# Tunnelling through a gate-screened contact barrier

## Model and conventions

A metal contact meets the edge of a semiconductor film at $x=0$, and the channel occupies $x>0$. The gate is the plane $y=0$. The oxide fills $0<y<t_{ox}$ and the film fills $t_{ox}<y<t_{ox}+t_s$. The structure is uniform along $z$, the direction of the contact edge.

The relative permittivities are $\varepsilon_{ox}$ in the oxide, $\varepsilon_\parallel$ in the plane of the film and $\varepsilon_\perp$ normal to it. The elementary charge is $q>0$, the temperature is $T$, and a transmission probability is written $\mathcal T$.

Premises:

1. Oxide and film carry no charge. The gate is an equipotential, and the normal field vanishes on the upper face of the film.
2. Of the electrostatic modes that decay away from the contact, the slowest is kept. Its amplitude is fixed by the barrier height.
3. Electrons occupy one parabolic band of in-plane mass $m$ and degeneracy $g$, spin included. They feel the potential averaged over the film thickness, cross the barrier without scattering, and conserve the wave number $k_z$.
4. The Fermi level $E_F$ is pinned at the contact: the band edge at $x=0$ lies $\Phi_B$ above $E_F$ at every gate voltage considered.

Energies are measured from the conduction-band edge far inside the channel. That edge lies $\Delta$ above the Fermi level, so $E_F=-\Delta$, with $0<\Delta<\Phi_B$. The symbol $E$ denotes the energy of motion along $x$; the total energy is $E+\hbar^2k_z^2/2m$.

## Problem 1. The screening length

Find the longest length $\lambda$ over which a disturbance of the potential decays as $e^{-x/\lambda}$. Give two lower bounds on it.

**Solution.** Let $\delta\varphi$ be the departure of the potential from its value far inside the channel. By premise 1 it obeys

$$\partial_x^2\delta\varphi+\partial_y^2\delta\varphi=0\quad\text{(oxide)},\qquad \varepsilon_\parallel\,\partial_x^2\delta\varphi+\varepsilon_\perp\,\partial_y^2\delta\varphi=0\quad\text{(film)}.$$

It vanishes on the gate, and its $y$ derivative vanishes at $y=t_{ox}+t_s$. With $\eta=\sqrt{\varepsilon_\parallel/\varepsilon_\perp}$, the separable solutions that meet these conditions are

$$\delta\varphi=A\,e^{-x/\lambda}\sin\frac{y}{\lambda}\quad\text{(oxide)},\qquad \delta\varphi=B\,e^{-x/\lambda}\cos\frac{\eta\,(t_{ox}+t_s-y)}{\lambda}\quad\text{(film)}.$$

The potential and the normal displacement are continuous at $y=t_{ox}$:

$$A\sin\frac{t_{ox}}{\lambda}=B\cos\frac{\eta t_s}{\lambda},\qquad \varepsilon_{ox}A\cos\frac{t_{ox}}{\lambda}=\eta\,\varepsilon_\perp B\sin\frac{\eta t_s}{\lambda}.$$

Dividing one condition by the other eliminates $A$ and $B$:

$$\tan\frac{t_{ox}}{\lambda}\,\tan\frac{\eta t_s}{\lambda}=\frac{\varepsilon_{ox}}{\sqrt{\varepsilon_\parallel\varepsilon_\perp}}.\tag{1}$$

As $1/\lambda$ rises from zero, the left side rises monotonically from zero and diverges when the larger of the two arguments reaches $\pi/2$. One root lies in this interval. It is the largest $\lambda$, and from here on $\lambda$ means this root.

The first bound follows from $t_{ox}/\lambda<\pi/2$. The second follows from replacing each tangent by its argument, which lowers the left side of (1):

$$\lambda>\frac{2t_{ox}}{\pi},\qquad \lambda>\lambda_0=\sqrt{\frac{\varepsilon_\parallel\,t_s\,t_{ox}}{\varepsilon_{ox}}}.\tag{2}$$

When both arguments in (1) are small, that is for $\lambda\gg t_{ox}$ and $\lambda\gg\eta t_s$, the root approaches $\lambda_0$.

## Problem 2. The barrier and its WKB exponent

Write down the band edge $U(x)$ and its dependence on the gate voltage $V_G$. For an electron below the top of the barrier, find the turning point and set up the WKB transmission.

**Solution.** The mode of Problem 1 is a product of a function of $y$ and $e^{-x/\lambda}$, so its average over the film is proportional to $e^{-x/\lambda}$. Premises 2 and 4 fix the amplitude:

$$U(x)=\Phi\,e^{-x/\lambda},\qquad \Phi=\Phi_B-\Delta.\tag{3}$$

Far from the contact the potential does not depend on $x$. There is no charge and no field at the upper face, so the field vanishes throughout the stack and the film follows the gate potential. A step $dV_G$ lowers the far band edge by $q\,dV_G$ relative to $E_F$:

$$d\Phi=-d\Delta=q\,dV_G.\tag{4}$$

For $0<E<\Phi$ the forbidden region runs from $x=0$ to the turning point $x_t$, where $U(x_t)=E$:

$$x_t=\lambda\ln\frac{\Phi}{E}.\tag{5}$$

In that region the Schrödinger equation reads $\psi''=\kappa^2\psi$, with $\kappa(x)=\sqrt{2m\,[U(x)-E]}/\hbar$. Putting $\psi=e^{-\sigma(x)}$ gives $\sigma'^2-\sigma''=\kappa^2$. The leading WKB order drops $\sigma''$, on the condition $|\kappa'|\ll\kappa^2$, and leaves $\sigma'=\kappa$ for the decaying wave.

We define the WKB transmission as the ratio of $|\psi|^2$ at the two ends of the forbidden region in this order, with the prefactor set to 1:

$$\mathcal T(E)=e^{-S(E)},\qquad S(E)=\frac{2\sqrt{2m}}{\hbar}\int_0^{x_t}\sqrt{\Phi e^{-x/\lambda}-E}\;dx.\tag{6}$$

For $E\ge\Phi$ there is no forbidden region, and we set $\mathcal T=1$.

## Problem 3. The transmission in closed form

Evaluate (6) for $0<E<\Phi$.

**Solution.** Take the integrand as the new variable, $s=\sqrt{U-E}$, so that $U=s^2+E$. From $dU=-(U/\lambda)\,dx$ and $dU=2s\,ds$,

$$dx=-\frac{2\lambda\,s\,ds}{s^2+E}.$$

The contact $x=0$ maps to $s_0=\sqrt{\Phi-E}$, and the turning point maps to $s=0$. Reversing the limits removes the minus sign:

$$\int_0^{x_t}\sqrt{U-E}\;dx=2\lambda\int_0^{s_0}\frac{s^2\,ds}{s^2+E}=2\lambda\int_0^{s_0}\left(1-\frac{E}{s^2+E}\right)ds.$$

The first term gives $s_0$ and the second gives $-\sqrt E\,\arctan(s_0/\sqrt E)$. Inserting both in (6),

$$\boxed{\;\mathcal T(E)=\exp\left\{-\frac{4\lambda\sqrt{2m}}{\hbar}\left[\sqrt{\Phi-E}-\sqrt E\,\arctan\sqrt{\frac{\Phi-E}{E}}\,\right]\right\}\;}\tag{7}$$

This is the leading-order WKB transmission for the barrier (3), a parabolic band and $0<E<\Phi$. The thicknesses and permittivities enter through $\lambda$, and the exponent is proportional to $\lambda$. Halving $\lambda$ at fixed $\Phi$ and $E$ therefore replaces $\mathcal T$ by its square root.

## Problem 4. Scaled form and limits

Reduce (7) to one parameter and one function. Show that the transmission rises with energy, and find its behaviour at both ends of the range. Compare it with the transmission of a triangular barrier of the same height and initial slope.

**Solution.** Define

$$u=\frac{E}{\Phi}=\cos^2\theta,\qquad \gamma=\frac{4\lambda\sqrt{2m\Phi}}{\hbar},\tag{8}$$

with $0<\theta<\pi/2$. The top of the barrier is $\theta\to0$ and the channel band edge is $\theta\to\pi/2$. Since $\sqrt{(\Phi-E)/E}=\tan\theta$, the arctangent in (7) equals $\theta$, and

$$S=\gamma f(u),\qquad f(u)=\sqrt{1-u}-\sqrt u\,\arccos\sqrt u=\sin\theta-\theta\cos\theta.\tag{9}$$

*Slope.* From $df/d\theta=\theta\sin\theta$ and $du/d\theta=-2\sin\theta\cos\theta$,

$$\frac{df}{du}=-\frac{\theta}{2\cos\theta}<0.\tag{10}$$

Thus $f$ falls from 1 at $u=0$ to 0 at $u=1$, and $\mathcal T$ rises monotonically from $e^{-\gamma}$ to 1.

*Band edge.* For small $u$, $\arccos\sqrt u=\pi/2-\sqrt u+O(u^{3/2})$, which gives

$$f=1-\frac{\pi}{2}\sqrt u+\frac u2+O(u^2).$$

The turning point (5) recedes to infinity as $E\to0$. The exponent stays finite because $\kappa$ then decays as $e^{-x/2\lambda}$, which is integrable.

*Barrier top.* For small $\theta$, $f\simeq\theta^3/3$ and $\sqrt{1-u}=\sin\theta\simeq\theta$. Hence $f\simeq(1-u)^{3/2}/3$.

*Triangular barrier.* The tangent to (3) at the contact is $\Phi(1-x/\lambda)$, with turning point $\lambda(1-u)$. Its exponent is

$$S_\triangle=\frac{2\sqrt{2m\Phi}}{\hbar}\int_0^{\lambda(1-u)}\sqrt{1-u-\frac{x}{\lambda}}\;dx=\frac{\gamma}{3}\,(1-u)^{3/2}.$$

The exponential lies above its tangent, so $S>S_\triangle$ for $0<u<1$. The ratio $S/S_\triangle$ tends to 1 at the top of the barrier and to 3 at the band edge.

*WKB condition.* In these variables $\kappa\lambda=(\gamma/4)\sqrt{e^{-x/\lambda}-u}$. At the contact,

$$\left.\frac{|\kappa'|}{\kappa^2}\right|_{x=0}=\frac{2}{\gamma\,(1-u)^{3/2}},$$

so the condition of Problem 2 there reads $\gamma(1-u)^{3/2}\gg2$.

## Problem 5. The wave solution for the same barrier

Model the metal as a flat band of the same mass $m$, with its bottom at energy $-W$, where $W>0$. Solve the Schrödinger equation without the WKB step and find the transmission $\mathcal T_w$. Examine the limit $E\to0$.

**Solution.** The wave numbers far inside the channel and in the metal are $k=\sqrt{2mE}/\hbar$ and $k_m=\sqrt{2m(E+W)}/\hbar$. Define

$$\xi=\frac{\gamma}{2}\,e^{-x/2\lambda},\qquad \mu=2k\lambda=\frac\gamma2\sqrt u,\qquad \mu_m=2k_m\lambda=\frac\gamma2\sqrt{\frac{E+W}{\Phi}}.$$

Then $d/dx=-(\xi/2\lambda)\,d/d\xi$, and for $x>0$ the Schrödinger equation becomes

$$\left(\xi\frac{d}{d\xi}\right)^2\psi=(\xi^2-\mu^2)\,\psi.$$

This is the modified Bessel equation of order $\pm i\mu$. Far inside the channel $\xi\to0$, and

$$I_{-i\mu}(\xi)\to\frac{(\xi/2)^{-i\mu}}{\Gamma(1-i\mu)}\propto e^{ikx}.$$

The transmitted wave is therefore $\psi=I_{-i\mu}(\xi)$. Its squared modulus tends to $1/|\Gamma(1-i\mu)|^2=\sinh(\pi\mu)/(\pi\mu)$.

In the metal write $\psi=a\,e^{ik_mx}+r\,e^{-ik_mx}$. Continuity of $\psi$ and $d\psi/dx$ at $x=0$, where $\xi=\xi_0=\gamma/2$, gives

$$a=\frac12\left[I_{-i\mu}(\xi_0)+\frac{i\xi_0}{\mu_m}\,I'_{-i\mu}(\xi_0)\right],$$

where the prime on $I$ denotes the derivative with respect to its argument. The incident flux is proportional to $k_m|a|^2$, and the transmitted flux to $k\sinh(\pi\mu)/(\pi\mu)$. Their ratio is

$$\mathcal T_w=\frac{4\mu_m\sinh(\pi\mu)}{\pi\left|\mu_m I_{-i\mu}(\xi_0)+i\xi_0\,I'_{-i\mu}(\xi_0)\right|^2}.\tag{11}$$

As $E\to0$ the denominator tends to the positive constant $\pi[\mu_m^2I_0^2(\xi_0)+\xi_0^2I_1^2(\xi_0)]$, while the numerator vanishes in proportion to $\mu$. Hence $\mathcal T_w\propto\sqrt E$ at the band edge, whereas (7) tends to the nonzero value $e^{-\gamma}$. Problem 8 compares the two at energies inside the range.

## Problem 6. Conductance and the energy that carries it

Take $\Delta\gg k_BT$ and use the WKB transmission. (a) Find the linear-response conductance $G$ of the barrier per unit contact width. (b) Find the energy $E^*$ that contributes most to it.

**Solution.** (a) Under premise 3 the Landauer formula applies, with $n_F$ the Fermi function of the total energy:

$$G=\frac{gq^2}{h}\int_{-\infty}^{\infty}\frac{dk_z}{2\pi}\int_0^\infty dE\;\mathcal T(E)\left(-\frac{\partial n_F}{\partial E}\right).$$

Put $p=\exp[-(E+\hbar^2k_z^2/2m+\Delta)/k_BT]$, so that $-\partial n_F/\partial E=p/[k_BT(1+p)^2]$. The Boltzmann form replaces this by $p/k_BT$. Since $1-2p<(1+p)^{-2}<1$ and $p\le e^{-\Delta/k_BT}$, the replacement changes $G$ by a fraction smaller than $2e^{-\Delta/k_BT}$.

The integral over $k_z$ is now Gaussian and gives $\sqrt{2\pi mk_BT}/h$:

$$G=\frac{gq^2\sqrt{2\pi mk_BT}}{h^2}\;e^{-\Delta/k_BT}J,\qquad J=\int_0^\infty\mathcal T(E)\,e^{-E/k_BT}\,\frac{dE}{k_BT}.\tag{12}$$

Let $b=\Phi/k_BT$. The energies above the barrier contribute $e^{-b}$ to $J$. Taking this factor out, with $M=e^bJ$ and $\Delta+\Phi=\Phi_B$,

$$G=G_{th}\,M,\qquad G_{th}=\frac{gq^2\sqrt{2\pi mk_BT}}{h^2}\,e^{-\Phi_B/k_BT},\tag{13}$$

$$M=1+b\int_0^1e^{\,b(1-u)-\gamma f(u)}\,du.\tag{14}$$

Here $G_{th}$ is the thermionic conductance over the top of the barrier, and $M$ is the factor by which tunnelling raises it. The share of the current carried by tunnelling is $1-1/M$. Because $f>0$ below the top and $\gamma\propto\lambda$, shortening $\lambda$ raises $M$.

(b) Below the top, the integrand of $J$ is proportional to $e^{-\Lambda}$, with $\Lambda(u)=\gamma f(u)+bu$. By (10), $d\Lambda/du=b-\gamma\theta/(2\cos\theta)$. This vanishes at the angle $\theta^*$ given by

$$\frac{\theta^*}{\cos\theta^*}=\frac{2b}{\gamma}=\frac{\hbar}{2\lambda k_BT}\sqrt{\frac{\Phi}{2m}},\qquad E^*=\Phi\cos^2\theta^*.\tag{15}$$

The function $\theta/\cos\theta$ rises monotonically from 0 to infinity on $0<\theta<\pi/2$, so (15) has one root. The derivative $d\Lambda/du$ is negative below $E^*$ and positive above it, so the integrand peaks there. Eliminating $\gamma$ with (15) gives the exponent at the peak:

$$\Lambda^*=b\left(\frac{\sin2\theta^*}{\theta^*}-\cos^2\theta^*\right).$$

For $2b/\gamma\to0$ the peak moves to the top of the barrier and $\Lambda^*/b\to1$. For $2b/\gamma\to\infty$ it moves to the channel band edge and $\Lambda^*/\gamma\to1$. A shorter screening length or a lower temperature moves the peak downward.

## Problem 7. Gate control of the contact

With $\Phi_B$ pinned, find the gate voltage per decade of conductance, $V_{10}=(d\log_{10}G/dV_G)^{-1}$. Show that it exceeds $(k_BT/q)\ln10$.

**Solution.** In (12) the factor $e^{-\Delta/k_BT}$ equals $e^{-\Phi_B/k_BT}e^{\Phi/k_BT}$, so

$$k_BT\,\frac{d\ln G}{d\Phi}=1-D,\qquad D=-k_BT\,\frac{d\ln J}{d\Phi}.$$

Differentiate the exponent of (7) at fixed $E$:

$$\left.\frac{\partial S}{\partial\Phi}\right|_E=\frac{4\lambda\sqrt{2m}}{\hbar}\,\frac{1-E/\Phi}{2\sqrt{\Phi-E}}=\frac{\gamma}{2\Phi}\sqrt{1-u}.$$

The transmission is continuous at $E=\Phi$, so the moving boundary between tunnelling and thermionic energies adds no term to $dJ/d\Phi$. With $J=e^{-b}M$,

$$D=\frac{\gamma}{2M}\int_0^1\sqrt{1-u}\;e^{\,b(1-u)-\gamma f(u)}\,du.\tag{16}$$

Equation (4) converts the derivative with respect to $\Phi$ into one with respect to $V_G$:

$$V_{10}=\frac{k_BT\ln10}{q\,(1-D)}.\tag{17}$$

The integrand of (16) is positive, so $D>0$. Measured from the Fermi level, the band edge is $\Phi_B-\Phi(1-e^{-x/\lambda})$, which falls at every $x>0$ as $\Phi$ grows. The transmission at a fixed energy below the pinned top therefore rises, $G$ rises with it, and $D<1$. Together these give $V_{10}>(k_BT/q)\ln10$.

The factor $G_{th}$ does not contain $\Phi$. In this model the gate thus acts on the conductance through the tunnelling factor $M$.

## Problem 8. MoS$_2$ on 5 nm HfO$_2$

One layer of MoS$_2$ lies on 5 nm of HfO$_2$ at 300 K. Two compiled values for bulk 2H-MoS$_2$ are assigned to the film:

- the lattice constant $c$ = 12.294 Å (arXiv:1605.07067), which gives $t_s=c/2$ for one layer of the two-layer cell;
- the static permittivity along the $c$ axis, $\varepsilon_\perp$ = 6.28 (Pike 2018).

The remaining parameters are assumed, and the results below are those of the model they define.

| Assumed parameter | Value |
|---|---|
| in-plane permittivity $\varepsilon_\parallel$ | 15 |
| oxide permittivity $\varepsilon_{ox}$ | 20 |
| mass $m$, in free-electron masses | 0.5 |
| degeneracy $g$ | 4 |
| pinned barrier $\Phi_B$ | 0.45 eV |
| band edge above the Fermi level, $\Delta$ | 0.15 eV |
| depth $W$ of the metal band | 1 eV |

(a) Find $\lambda$ and $\gamma$. (b) Tabulate the transmission (7) and compare it with (11). (c) Find $E^*$, $G$ and $V_{10}$, and repeat for an oxide of 2 nm. (d) Evaluate the charge that premise 1 leaves out far inside the channel, and the bound on the Boltzmann replacement.

**Solution.** (a) The film thickness is $t_s$ = 0.615 nm and the anisotropy factor is $\eta$ = 1.55. The right side of (1) is 2.06. Its first root is $t_{ox}/\lambda$ = 1.436, so

$\lambda$ = 3.48 nm.

The bounds (2) are $2t_{ox}/\pi$ = 3.18 nm and $\lambda_0$ = 1.52 nm. The root is more than twice $\lambda_0$. It is also shorter than $t_{ox}$, so this stack does not meet the condition $\lambda\gg t_{ox}$ under which (1) reduces to $\lambda_0$.

By (3) the barrier stands $\Phi$ = 0.30 eV above the channel band edge. Equation (8) gives $\gamma$ = 27.6, and the band-edge limit of (7) is $e^{-\gamma}$ = 9.9 × 10⁻¹³.

(b) Equations (5), (7) and (11) give:

| $E$ (eV) | $x_t$ (nm) | $S$ | $\mathcal T$ | $\mathcal T_w$ | $\mathcal T_w/\mathcal T$ |
|---|---|---|---|---|---|
| 0.06 | 5.60 | 11.0 | 1.61 × 10⁻⁵ | 2.47 × 10⁻⁵ | 1.53 |
| 0.12 | 3.19 | 5.92 | 0.00269 | 0.00356 | 1.33 |
| 0.18 | 1.78 | 2.82 | 0.0595 | 0.0597 | 1.00 |
| 0.24 | 0.777 | 0.899 | 0.407 | 0.253 | 0.62 |

Across these four energies the WKB transmission changes by more than four orders of magnitude. At each of them it agrees with the wave solution within a factor of 2, for the assumed $W$.

The plot below shows $\mathcal T$ and $\mathcal T_w$ against $E$ for $\lambda$ = 3.48 nm, $\Phi$ = 0.30 eV and $W$ = 1 eV, together with the transmission $e^{-S_\triangle}$ of the triangular barrier of Problem 4. The closed form (7) follows the wave solution over many orders of magnitude, lying below it at low energy and above it near the top of the barrier. The triangular barrier agrees with (7) near the top, but overestimates the transmission by orders of magnitude toward the band edge.

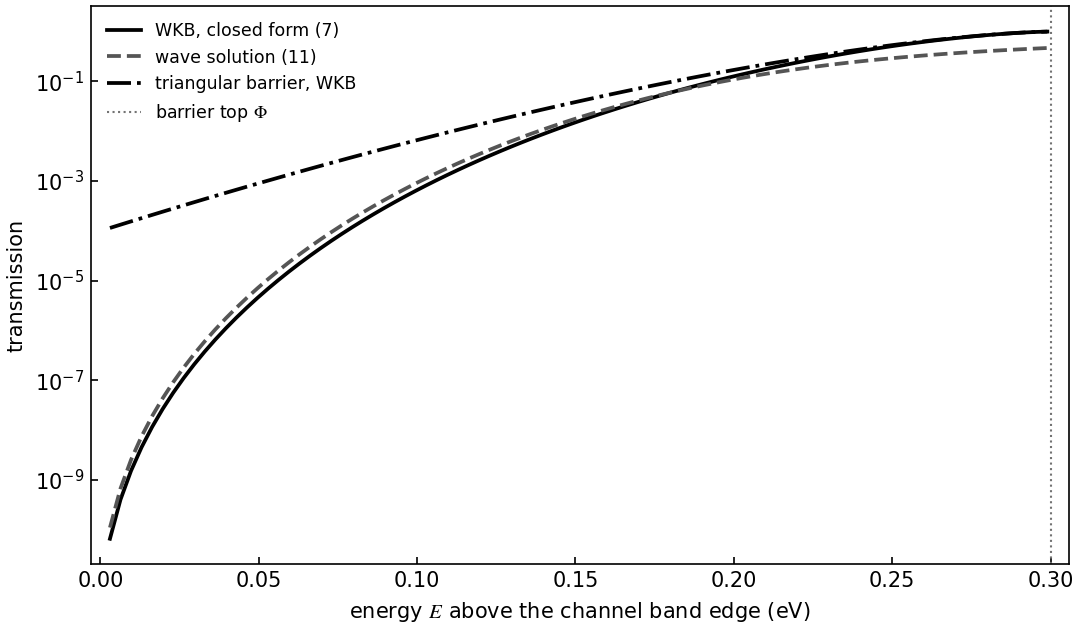

(c) The reduced barrier height is $b$ = 11.6. The thermionic conductance (13) is $G_{th}$ = 7.02 × 10⁻⁴ S/m for both oxides, since it does not contain $\lambda$. Solving (1) and (15) and integrating (14) and (16) for each thickness gives:

| Quantity | $t_{ox}$ = 5 nm | $t_{ox}$ = 2 nm |
|---|---|---|
| $\lambda$ (nm) | 3.48 | 1.60 |
| $\gamma$ | 27.6 | 12.7 |
| $\theta^*$ (rad) | 0.662 | 0.996 |
| $E^*$ (eV) | 0.187 | 0.0886 |
| $x_t$ at $E^*$ (nm) | 1.65 | 1.95 |
| $\mathcal T(E^*)$ | 0.0773 | 0.0230 |
| $M$ | 33.5 | 412 |
| tunnelling share (%) | 97.0 | 99.8 |
| $G$ (S/m) | 0.0235 | 0.289 |
| $D$ | 0.678 | 0.429 |
| $V_{10}$ (mV per decade) | 185 | 104 |

On the 5 nm oxide, tunnelling carries more than nine tenths of the current. The largest contribution comes from electrons 0.113 eV below the top of the barrier.

Thinning the oxide to 2 nm shortens $\lambda$, lowers $E^*$ and raises the conductance by a factor of 12.3 at the same $\Phi_B$ and $\Delta$. It also lowers $V_{10}$. Both values of $V_{10}$ lie above the bound $(k_BT/q)\ln10$ = 59.5 mV of Problem 7.

(d) Far inside the channel $U\to0$. Integrating the Boltzmann occupation over the two-dimensional band gives the electron density there,

$$n=\frac{g\,m\,k_BT}{2\pi\hbar^2}\,e^{-\Delta/k_BT},$$

or $n$ = 3.26 × 10¹⁰ cm$^{-2}$. Across the 5 nm oxide this sheet charge would drop a voltage $qnt_{ox}/(\varepsilon_0\varepsilon_{ox})$ = 1.48 mV, with $\varepsilon_0$ the vacuum permittivity. That is less than one hundredth of $\Phi/q$. By the bound of Problem 6, the Boltzmann replacement changes each tabulated $G$ by less than $2e^{-\Delta/k_BT}$ = 0.60 %.